# How deep can an anneal start to remove oxide from void walls?

A void in a silicon wafer carries an oxide film on its inner wall. During an anneal, oxygen leaves through the wafer surface, and the film can dissolve where the surrounding silicon has become undersaturated. The problems below find the depth this condition reaches.

**Conventions and premises**

- $z\ge 0$ is the depth below the wafer surface and $t$ is the time at the anneal temperature. Ramps are left out.
- $C(z,t)$ is the concentration of dissolved oxygen. It starts at the uniform value $C_0$ and is held at zero at the surface.
- The wafer is treated as a half-space with constant oxygen diffusivity $D$.
- $C_s$ is the dissolved concentration in equilibrium with the wall oxide, with $0<C_s<C_0$.
- Oxygen exchanged with void walls or precipitates leaves the profile $C(z,t)$ unchanged.
- A void can vanish only after its wall oxide has been removed.

The error function is $\operatorname{erf}u=\frac{2}{\sqrt\pi}\int_0^u e^{-v^2}dv$, and $\operatorname{erfc}u=1-\operatorname{erf}u$.

## Problem 1: the oxygen profile

Solve $\partial C/\partial t=D\,\partial^2C/\partial z^2$ with $C(z,0)=C_0$ for $z>0$ and $C(0,t)=0$ for $t>0$.

### Solution

Neither the equation nor its conditions contain a fixed length. Try $C=C_0f(u)$ with

$$u=\frac{z}{2\sqrt{Dt}}.$$

The derivatives are

$$\frac{\partial C}{\partial t}=-\frac{C_0u}{2t}f'(u),\qquad \frac{\partial^2C}{\partial z^2}=\frac{C_0}{4Dt}f''(u).$$

Insertion into the diffusion equation gives $f''+2uf'=0$, so $f'=Ae^{-u^2}$.

The surface condition is $f(0)=0$. At fixed $z>0$, the limit $t\to0$ sends $u$ to infinity, so the initial condition is $f(\infty)=1$. Since $\int_0^\infty e^{-v^2}dv=\sqrt\pi/2$, the constant is $A=2/\sqrt\pi$. The bounded solution is therefore

$$C(z,t)=C_0\operatorname{erf}\!\left(\frac{z}{2\sqrt{Dt}}\right).$$

It rises with depth at fixed time and falls with time at fixed depth.

## Problem 2: which way does oxygen flow at a wall?

Treat the outer boundary of the wall oxide as a sphere of radius $R$. Let $R$ be small compared with the void's depth, with the distance over which $C(z,t)$ varies, and with the distance to other voids. Assume local equilibrium at the boundary and quasi-steady diffusion around it. Find the rate of change of $n$, the number of oxygen atoms in the wall oxide.

### Solution

Let $c(r)$ be the dissolved concentration at distance $r$ from the void centre. It equals $C_s$ at $r=R$ and approaches the local profile value $C(z,t)$ far from the void on the scale of $R$.

Steady diffusion requires $r^2\,dc/dr$ to be constant. With the two boundary values,

$$c(r)=C+(C_s-C)\frac{R}{r}.$$

The outward flow through a sphere of radius $r$ is

$$-4\pi r^2D\frac{dc}{dr}=4\pi DR\,(C_s-C).$$

The oxide loses the atoms that flow outward, so

$$\frac{dn}{dt}=4\pi DR\,(C-C_s).$$

The oxide grows for $C>C_s$ and dissolves for $C<C_s$. The radius affects the rate but not the sign.

## Problem 3: the depth limit

Find the depths at which wall oxide has started to dissolve by time $t$. Show that the result bounds the void-free depth.

### Solution

Dissolution requires $C(z,t)<C_s$. With the profile from Problem 1, this becomes

$$\operatorname{erf}\!\left(\frac{z}{2\sqrt{Dt}}\right)<\frac{C_s}{C_0}.$$

The error function is strictly increasing, so its inverse preserves the inequality. The condition is $z<z_d(t)$, with

$$\boxed{z_d(t)=2\sqrt{Dt}\;\eta,\qquad \eta=\operatorname{erf}^{-1}\!\left(\frac{C_s}{C_0}\right)}$$

Solving $z_d(t)=z$ for the time gives the moment at which dissolution starts at depth $z$:

$$t_s(z)=\frac{z^2}{4D\eta^2}.$$

Now take a void at $z\ge z_d(t)$. At every earlier time the concentration there was above $C_s$, so by Problem 2 its oxide has grown throughout the anneal. The oxide is still present, and so is the void. The void-free depth therefore cannot exceed $z_d(t)$.

Two consequences follow:

- Doubling $z_d$ at fixed $D$, $C_s$ and $C_0$ takes four times the anneal time.
- Lowering $C_0$ towards $C_s$ sends $\eta$, and with it $z_d$, to infinity.

## Problem 4: starting is not finishing

A wall inside $z_d$ first gained oxygen and must lose that gain as well as its initial oxide. Assume that $R$ stays fixed and that the wall starts with $n_0>0$ oxygen atoms. Find a tighter bound on the depth of complete oxide removal.

### Solution

Integrating the rate from Problem 2 gives

$$n(t)-n_0=4\pi DRt\,\left[C_0\,g(u)-C_s\right],$$

where $u=z/(2\sqrt{Dt})$ and $g$ is the time average

$$g(u)=\frac1t\int_0^t\operatorname{erf}\!\left(\frac{z}{2\sqrt{Dt'}}\right)dt'.$$

Substitute $v=z/(2\sqrt{Dt'})$, so that $t'=tu^2/v^2$:

$$g(u)=2u^2\int_u^\infty\frac{\operatorname{erf}v}{v^3}\,dv
=\operatorname{erf}u+\frac{2u^2}{\sqrt\pi}\int_u^\infty\frac{e^{-v^2}}{v^2}\,dv.$$

The second form follows from integration by parts. A further integration by parts gives

$$\int_u^\infty\frac{e^{-v^2}}{v^2}\,dv=\frac{e^{-u^2}}{u}-\sqrt\pi\,\operatorname{erfc}u,$$

and hence

$$g(u)=\operatorname{erf}u+\frac{2u}{\sqrt\pi}e^{-u^2}-2u^2\operatorname{erfc}u.$$

The average $g$ rises from 0 to 1 as $u$ runs from 0 to infinity, so $g(u_n)=C_s/C_0$ has one root $u_n$. Earlier concentrations at a given depth were higher than the final one, which makes $g(u)>\operatorname{erf}u$ for $u>0$. It follows that $u_n<\eta$.

Complete removal at time $t$ means $n(t)=0$, so $n(t)-n_0$ must be negative. This requires

$$z<z_n(t)=2\sqrt{Dt}\;u_n<z_d(t).$$

Removal at an earlier time obeys the same bound, because $z_n$ grows with time. The bound is the same for every fixed $R$ and every $n_0>0$.

## Problem 5: a hydrogen anneal

A wafer is annealed in hydrogen at 1200 °C for 2 h, which is 7200 s. The ambient enters the model through the condition $C(0,t)=0$. Use these assumed model parameters at the anneal temperature:

- diffusivity $D$ = 3 × 10⁻¹⁰ cm²/s
- wall solubility $C_s$ = 6 × 10¹⁷ cm⁻³
- initial oxygen concentration $C_0$ = 8 × 10¹⁷ cm⁻³

Find $z_d$ and $z_n$, then follow a void at a depth of 20 µm.

### Solution

**Depth limits.** The diffusion length is $2\sqrt{Dt}$ = 29.4 µm. The concentration ratio is $C_s/C_0$ = 0.750, which gives $\eta$ = 0.813. The limit for the start of dissolution is therefore

$z_d$ = **23.9 µm**.

The root of the averaged condition is $u_n$ = 0.539, so complete removal is confined to depths below

$z_n$ = **15.8 µm**.

**The chosen void.** Its depth lies between the two limits. Its history follows from the formulas above:

| Quantity at 20 µm | Value |
|---|---|
| Start of dissolution, $t_s$ | 5040 s |
| Oxygen concentration at the end, $C(z,t)$ | 5.31 × 10¹⁷ cm⁻³ |
| Time-averaged oxygen concentration, $C_0g(u)$ | 6.69 × 10¹⁷ cm⁻³ |

The final concentration is below $C_s$, so the wall is dissolving when the anneal ends. The time average is above $C_s$, so the wall still holds more oxygen than it did at the start. This void has passed the test for starting dissolution, but it has not lost its oxide.

The time-averaged oxygen concentration lies above the final one at every depth inside the wafer, so it meets $C_s$ at the shallower depth $z_n$, while the final concentration meets it at $z_d$. Both are plotted against depth for the anneal of 7200 s, with $D$ = 3 × 10⁻¹⁰ cm²/s, $C_0$ = 8 × 10¹⁷ cm⁻³ and $C_s$ = 6 × 10¹⁷ cm⁻³ held fixed. Between the two crossings, where the chosen void lies, the wall oxide is dissolving but still holds more oxygen than at the start.

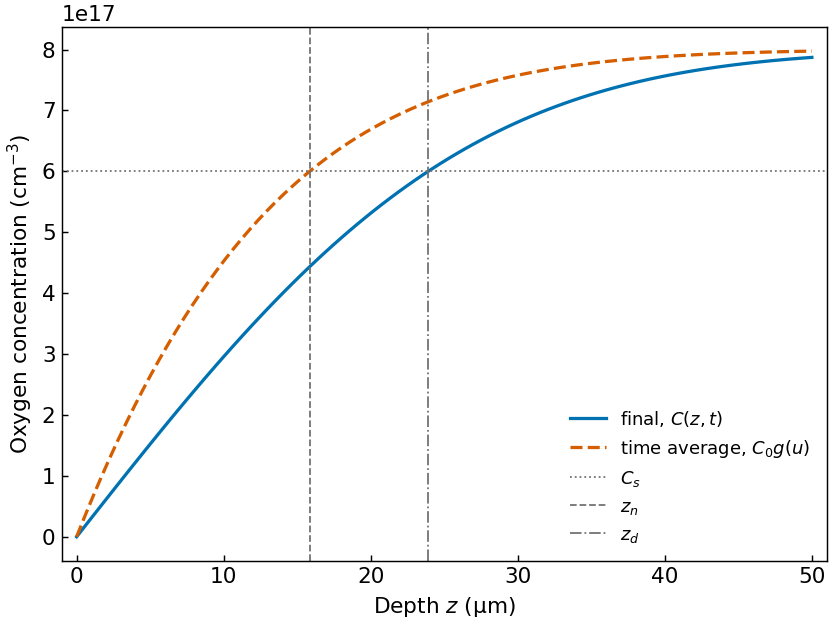

For this model anneal, the void-free depth cannot exceed $z_d$. With the fixed-radius premise of Problem 4, it cannot exceed the smaller depth $z_n$. Both values belong to the assumed parameters and the stated premises.